Up to what frequency may the waves passing between two neighbouring germanium atoms in silicon be ignored, if the total cross section of the pair is wanted to 1 %? The simple formula is single scattering, averaged over the pair axis:

$$R = 1 + \left(\frac{\sin kd}{kd}\right)^2 ,$$

where $R$ is relative to two independent atoms, $k$ is the wavenumber and $d$ the separation. The exact curves solve the coupled equations for scalar waves and two isotropic point scatterers of low-frequency amplitude $f_B$.

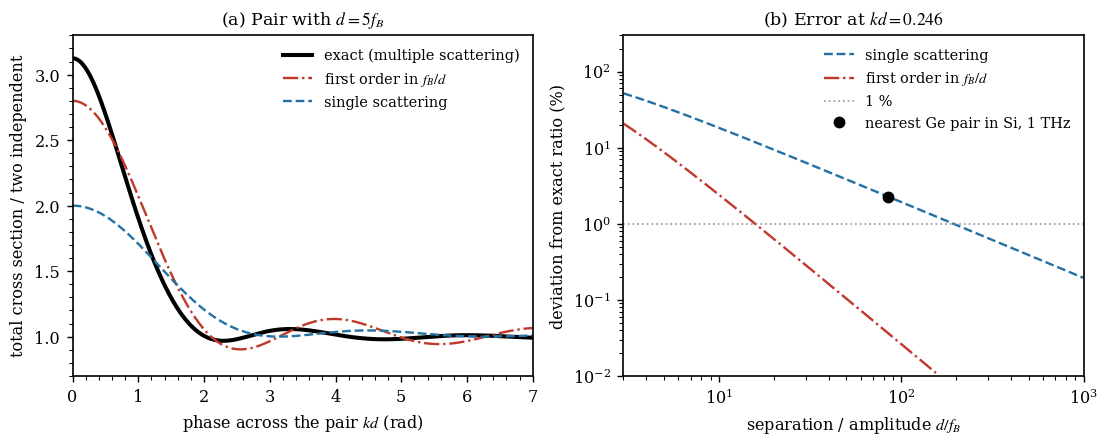

**Readings, panel (b).** The black marker, the nearest pair at 1 THz, lies at $d/f_B = 85$. The blue dashed curve meets the dotted 1 % line just short of the 200 tick, at about 195. I allow 5 % on each reading.

**Scaling.** Long waves alone do not help. In panel (a), where $f_B$ is fixed, the black and blue curves are furthest apart at $kd \to 0$. What helps is that germanium acts here as a mass defect, driven by inertia, so that $f_B \propto k^2$. With linear dispersion, $d/f_B \propto \nu^{-2}$ for a given pair, and the 1 % limit is

$$\nu_{1\%} = 1\ \text{THz}\times\sqrt{\frac{85}{195}} = 0.66\ \text{THz}.$$

If the two readings err by 5 % in opposite directions, the root shifts by 5 %, so $\nu_{1\%} = 0.66 \pm 0.03$ THz.

**Check on the fixed phase.** Panel (b) holds $kd$ at 0.246, whereas at 0.66 THz the pair has $kd = 0.16$. To first order the relative error is

$$\frac{4 j_0\cos kd}{1+j_0^2}\,\frac{f_B}{d}, \qquad j_0=\frac{\sin kd}{kd}.$$

The prefactor rises only from 1.94 to 1.97 between these phases. This moves the limit by less than 1 %, well inside the reading error.

**Range.** For nearest pairs, single scattering is good to 1 % below about 0.66 THz. For another small tolerance of $p$ per cent, the limit is close to $0.66\sqrt{p}$ THz. Above it, add the term $4(f_B/d)\,j_0\cos kd$ to $R$. The gain at 1 THz is the vertical drop from the marker to the red curve. At this $kd$, the interval of $d/f_B$ in which the extra term is both needed and sufficient for 1 % lies between the two crossings of the dotted line.

The ±0.03 THz covers reading only. The limit also scales with the sound speed, taken here as a rough mean of 6 km/s, and adjacent atoms are not well-separated points, so for real silicon 0.66 THz is an estimate of size.